# Trap density missed by the high-low capacitance method

## Premises and the response law

Consider a metal-oxide-semiconductor capacitor on n-type 4H-SiC, swept in gate bias at two frequencies. All capacitances are per unit area. Phasors vary as $e^{j\omega t}$, and an admittance $Y$ is written as a complex capacitance $Y/(j\omega)=C-jG/\omega$. The premises are these:

- Interface states form a continuum. Their density $D_{it}$ (per area and energy) and capture coefficient $c_n$ are constant over the energy range that responds at one bias.
- The states exchange electrons with the conduction band alone, and the band electrons follow the signal without delay.
- The surface is laterally uniform and nondegenerate, and series resistance is zero.
- The semiconductor capacitance $C_D$ is the same at both frequencies when compared at one surface potential.

A state of mean occupation $f$ obeys $\dot f=c_n n_s(1-f)-e_n f$, where $n_s$ is the surface electron density. Equilibrium gives $e_n=c_nn_s(1-f)/f$. For a small surface-potential signal $\delta\psi$, the electron density changes by $\delta n_s=n_s\,q\,\delta\psi/(kT)$. Linearising the rate equation yields

$$\delta f=\frac{f(1-f)}{1+j\omega\tau f}\,\frac{q\,\delta\psi}{kT},\qquad \tau=\frac{1}{c_n n_s}.$$

Each captured electron contributes charge $-q$. The trap capacitance is therefore the integral of $q^2D_{it}f(1-f)/[kT(1+j\omega\tau f)]$ over energy. Since $f(1-f)\,dE/(kT)=-df$, the energy integral becomes an integral over occupation:

$$\frac{Y_{it}}{j\omega}=q^2D_{it}\int_0^1\frac{df}{1+j\omega\tau f}
=q^2D_{it}\,[h(x)-j\,g(x)],\qquad x=\omega\tau,$$

$$h(x)=\frac{\arctan x}{x},\qquad g(x)=\frac{\ln(1+x^2)}{2x}.$$

Suppose that the oxide capacitance $C_{ox}$ is removed from the complex admittance, so that both measured capacitance and measured conductance are used. The corrected capacitances are then $C_D+q^2D_{it}$ at low frequency, where $\omega\tau\to0$, and $C_D+q^2D_{it}h(x)$ at the high frequency. Their difference, divided by $q^2$, is the extracted density:

$$\boxed{D_{HL}=D_{it}\,F(x),\qquad F(x)=1-\frac{\arctan x}{x}}$$

The missed density is $D_{it}-D_{HL}=D_{it}h(x)$. It belongs to states that still follow the high-frequency signal and so contribute equally, in part, to both capacitances.

## Dimensional analysis

The extraction involves $q^2D_{HL}$, $q^2D_{it}$, $C_{ox}$, $C_D$, $\omega$ and $\tau$. The first four have the dimension of capacitance per area, and the last two involve time. Six quantities and two independent dimensions leave four groups, which may be chosen as

$$\frac{D_{HL}}{D_{it}},\qquad \omega\tau,\qquad \frac{C_{ox}}{q^2D_{it}},\qquad \frac{C_D}{q^2D_{it}}.$$

The complex oxide correction removes the last two groups from the result. In that case neither oxide thickness nor the size of $D_{it}$ changes the fraction detected.

The time constant introduces an energy scale. Let $\Delta=E_c-E_F$ at the surface, so that $n_s=N_ce^{-\Delta/kT}$, and define $\nu_0=c_nN_c$. Then

$$x=\frac{\omega}{\nu_0}\,e^{\Delta/kT}.$$

A change of $\Delta$ by $kT$ multiplies $x$ by $e$. A power law in $x$ is thus an exponential in energy.

## Fast states: $\omega\tau\ll1$

Taking the real part of the occupation integral gives a form suited to bounds:

$$F(x)=\int_0^1\frac{x^2f^2}{1+x^2f^2}\,df.$$

The integrand increases with $x$, so $F$ rises monotonically from 0 to 1. The inequalities $1-z<1/(1+z)<1$ for $z>0$ give

$$\frac{x^2}{3}-\frac{x^4}{5}<F(x)<\frac{x^2}{3}.$$

The leading law with its first correction is therefore

$$D_{HL}=D_{it}\left[\frac{(\omega\tau)^2}{3}-\frac{(\omega\tau)^4}{5}+\cdots\right].$$

In this regime, doubling the upper frequency multiplies the extracted density by four to leading order. Doubling $n_s$ divides it by four. With $D_{it}$ and $\nu_0$ constant in energy, the extracted density varies as $e^{2\Delta/kT}$. It falls toward the conduction band with a characteristic energy $kT/2$ although the true density is flat.

The inverse problem is governed by the logarithmic slope

$$S(x)=\frac{d\ln F}{d\ln x}=\frac{h(x)-1/(1+x^2)}{1-h(x)}.$$

For small $x$, $S=2-6x^2/5+\cdots$. If $D_{it}$ is reconstructed as $D_{HL}/F$, a small relative error in $\tau$ produces a relative error of opposite sign in $D_{it}$, multiplied by $S$. The multiplier tends to 2 for fast states.

## Slow states: $\omega\tau\gg1$

For large $x$, $\arctan x=\pi/2-1/x+1/(3x^3)-\cdots$, and hence

$$D_{HL}=D_{it}\left[1-\frac{\pi}{2\omega\tau}+\frac{1}{(\omega\tau)^2}-\cdots\right].$$

The deficit decays as $1/x$. This slow decay comes from the states above the Fermi level. Their occupation is small, their relaxation time $\tau f$ is shorter than $\tau$, and those with $f\lesssim1/x$ continue to follow. The slope $S$ tends to $\pi/(2x)$, so the reconstruction becomes insensitive to $\tau$.

Because $\arctan x<\pi/2$, the deficit is smaller than a tolerance $\varepsilon$ whenever $x\ge\pi/(2\varepsilon)$. For a given $\tau$, a sufficient upper frequency is

$$f_H=\frac{1}{4\varepsilon\tau}.$$

## The crossover in time and energy

The two leading forms, $x^2/3$ and $1-\pi/(2x)$, do not intersect for positive $x$. An intersection would require $x^3-3x+3\pi/2=0$, but $x^3-3x\ge-2$ and $3\pi/2>2$. A crossover is therefore defined by half detection, $F(x_{1/2})=1/2$, or $\arctan x_{1/2}=x_{1/2}/2$. The positive root is $x_{1/2}=$ 2.331. In energy it lies at

$$\Delta_{1/2}=kT\ln\frac{x_{1/2}\nu_0}{\omega}.$$

The bounds also enclose the transition. Detection is below $\varepsilon$ for $x\le\sqrt{3\varepsilon}$, and the deficit is below $\varepsilon$ for $x\ge\pi/(2\varepsilon)$. The energy interval between these points is

$$\Delta_+-\Delta_-=kT\ln\frac{\pi}{2\varepsilon\sqrt{3\varepsilon}}.$$

Its width depends on temperature and tolerance. At fixed temperature and tolerance, a change in $\omega$ or $\nu_0$ shifts the interval without changing its width. A tenfold increase in frequency shifts the interval toward the conduction band by $kT\ln10$.

Temperature acts through $kT$ and through $\nu_0$. For a constant capture cross-section, a thermal velocity proportional to $T^{1/2}$ and $N_c\propto T^{3/2}$, the rate obeys $\nu_0\propto T^2$. Then

$$\frac{d\Delta_{1/2}}{dT}=k\left[\ln\frac{x_{1/2}\nu_0}{\omega}+2\right].$$

While the bracket is positive, cooling moves the crossover toward the band edge.

## The missed number of states

Let $D_{it}$ and $\nu_0$ be constant between depths $\Delta_a<\Delta_b$, with corresponding values $x_a$ and $x_b$. Since $d\Delta=kT\,dx/x$, the missed number per area is

$$N_{miss}=D_{it}kT\int_{x_a}^{x_b}\frac{\arctan x}{x^2}\,dx
=D_{it}kT\,[P(x_a)-P(x_b)],$$

$$P(x)=\frac{\arctan x}{x}+\frac12\ln\left(1+\frac1{x^2}\right).$$

Integration by parts gives $P$, and differentiation confirms $P'=-\arctan x/x^2$. Its limiting forms are

$$P=1-\ln x+\frac{x^2}{6}+\cdots\quad(x\ll1),\qquad
P=\frac{\pi}{2x}-\frac{1}{2x^2}+\cdots\quad(x\gg1).$$

For $x_a\ll1\ll x_b$ the leading result is

$$N_{miss}\simeq D_{it}(\Delta_e-\Delta_a),\qquad \Delta_e=kT\ln\frac{e\,\nu_0}{\omega}.$$

The gradual loss is equivalent, in the total number missed, to a sharp cutoff at $\omega\tau=e$. States shallower than this edge count as lost, and deeper ones count as detected.

## Oxide correction from capacitance alone

A different result follows if the high-frequency conductance is discarded before the oxide is removed. Let the semiconductor branch be $C_p-jG_p/\omega$. In series with $C_{ox}$, its measured parallel capacitance is

$$C_m=C_{ox}\,\frac{C_p(C_{ox}+C_p)+(G_p/\omega)^2}{(C_{ox}+C_p)^2+(G_p/\omega)^2}.$$

The capacitance-only correction then gives

$$\frac{C_mC_{ox}}{C_{ox}-C_m}=C_p+\frac{(G_p/\omega)^2}{C_{ox}+C_p}.$$

The additional term raises the inferred high-frequency capacitance and lowers the extracted density. With $C_p=C_D+q^2D_{it}h$, $G_p/\omega=q^2D_{it}g$ and $r=(C_{ox}+C_D)/(q^2D_{it})$, the detected fraction becomes

$$F_c(x,r)=1-h(x)-\frac{g(x)^2}{r+h(x)}.$$

The two capacitance groups enter through their sum $r$. The Cauchy-Schwarz inequality applied to the occupation integrals gives $g^2\le h(1-h)$, and therefore

$$\frac{r}{r+h}\,F\le F_c\le F.$$

For small $x$ at fixed $r$,

$$F_c\simeq x^2\left[\frac13-\frac{1}{4(1+r)}\right].$$

The coefficient tends to $1/3$ for $r\to\infty$ and to $1/12$ for $r\to0$. A high trap density or a small $C_{ox}+C_D$ can thus reduce the fast-state signal by a further factor of up to four in this limit.

For $x\to\infty$ at fixed $r$,

$$F_c=1-\frac{\pi}{2x}-\frac{(\ln x)^2/r-1}{x^2}+\cdots.$$

The leading deficit is again $\pi/(2x)$. When $r\ll1$, an intermediate range $1\ll x\ll\pi/(2r)$ appears. There $r\ll h$, and the leading behaviour is

$$F_c\simeq1-\frac{\pi}{2x}-\frac{2(\ln x)^2}{\pi x}.$$

The change between the two slow-state forms lies near $x=\pi/(2r)$, where $h\simeq r$.

## A nonzero lower frequency

Return to the complex oxide correction and let the lower frequency be $\omega_L=\omega/\rho$, with $\rho>1$. Slow states now fail to respond fully at the lower frequency, and the detected fraction is

$$F_w(x,\rho)=h(x/\rho)-h(x).$$

For $1\ll x\ll\rho$, the deficit is $\pi/(2x)+x^2/(3\rho^2)$ to leading order in each contribution. Its minimum satisfies

$$x_*^3=\frac{3\pi\rho^2}{4},\qquad 1-F_w(x_*)\simeq\frac{3\pi}{4x_*}.$$

The best detected fraction therefore approaches 1 with a deficit proportional to $\rho^{-2/3}$.

If the constant-parameter model is extended over all $x$, Frullani's integral, with $h(0)=1$ and $h(\infty)=0$, gives the number recovered:

$$N_{rec}=D_{it}kT\int_0^\infty\frac{h(x/\rho)-h(x)}{x}\,dx=D_{it}kT\ln\rho.$$

The recovered number is independent of $\nu_0$. A change in capture rate moves the detection window in energy and leaves its area unchanged.

## Numbers for a 1 MHz upper frequency

The following model takes a 4H-SiC interface with assumed parameters at 300 K with an upper frequency of 10⁶ Hz. The assumed trap density is $D_{it}=$ 10¹² eV$^{-1}$ cm$^{-2}$, and the assumed rate is $\nu_0=$ 4 × 10¹⁰ s$^{-1}$. Both are constant in energy. All results below belong to this model. The first table uses the complex oxide correction and the limit of zero lower frequency.

| $\Delta$ (eV) | $\omega\tau$ | $D_{HL}/D_{it}$ | $D_{HL}$ (eV$^{-1}$ cm$^{-2}$) |
|---:|---:|---:|---:|
| 0.15 | 0.0520 | 9.00 × 10⁻⁴ | 9.00 × 10⁸ |
| 0.20 | 0.360 | 0.0401 | 4.01 × 10¹⁰ |
| 0.25 | 2.49 | 0.522 | 5.22 × 10¹¹ |
| 0.30 | 17.2 | 0.912 | 9.12 × 10¹¹ |
| 0.40 | 824 | 0.998 | 9.98 × 10¹¹ |

Half detection occurs at $\Delta_{1/2}=$ 0.248 eV. The compiled 4H-SiC band gap is 3.26 eV (Deguchi 2016, temperature not stated). The crossover depth is 7.62 percent of that gap.

The fall of the extracted density toward the conduction band, at constant $D_{it}$ and $\nu_0$, is plotted against $\Delta$ for upper frequencies of 10⁶ Hz and 1.00 × 10⁷ Hz, with the temperature, $D_{it}$ and $\nu_0$ of the table, the complex oxide correction and zero lower frequency. Deep states give nearly the true density, while on the shallow side $D_{HL}$ drops by orders of magnitude below the flat $D_{it}$. The higher frequency shifts the curve toward the band edge.

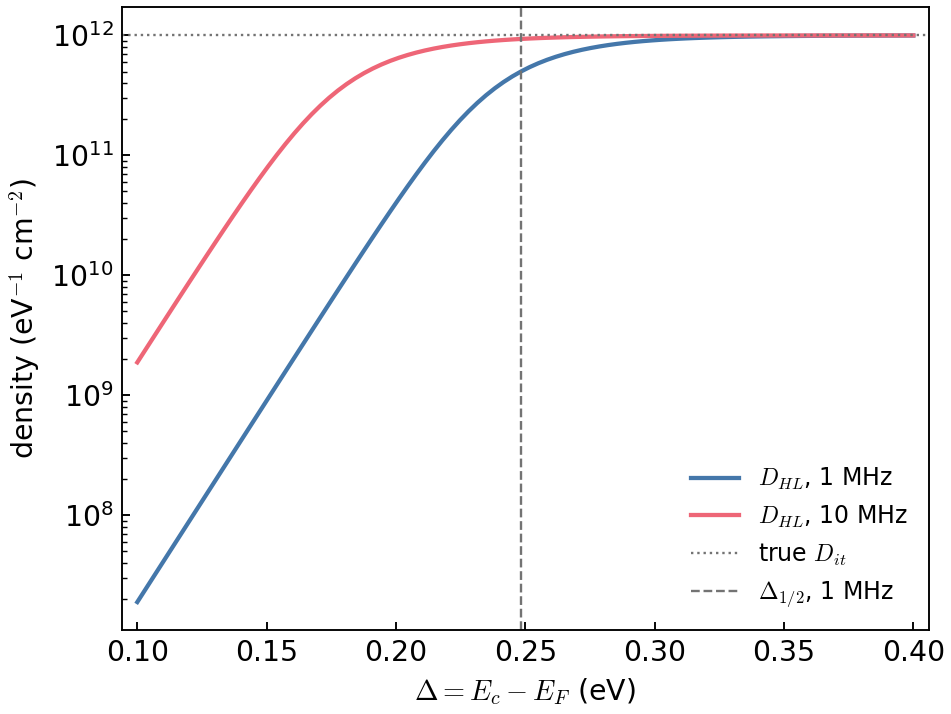

For a tolerance $\varepsilon=$ 0.1, the bounds place the transition between 0.211 eV and 0.298 eV, a width of 86.8 meV. A tenfold increase in frequency moves it by 59.5 meV. Cooling to 150 K, with $\nu_0\propto T^2$, brings half detection to 0.106 eV.

At a depth of 0.20 eV the time constant is 57.3 ns. The sufficient frequency for the same tolerance is 4.37 × 10⁷ Hz.

Between the first and last depths in the table, the missed number is 1.02 × 10¹¹ cm$^{-2}$, or 40.9 percent of the states in that interval. The sharp-cutoff formula gives 1.02 × 10¹¹ cm$^{-2}$.

To evaluate the capacitance-only correction at $\Delta=$ 0.20 eV, take an oxide of thickness 50 nm and assumed relative permittivity 3.9. Represent $C_D$ at this bias by an assumed semiconductor permittivity of 10 and an assumed equivalent width of 40 nm. These values give $r=$ 1.81. The detected fraction falls from 0.0401 with the complex correction to 0.0297 with the capacitance-only correction.

Finally, let the lower frequency be 100 Hz and restore the complex correction. The frequency ratio is $\rho=$ 10000. The leading formula puts the best detection at $\omega\tau=$ 618, with a deficit of 0.381 percent. The recovered number over the whole detection window is 2.38 × 10¹¹ cm$^{-2}$, equivalent to full detection across an energy width of 0.238 eV.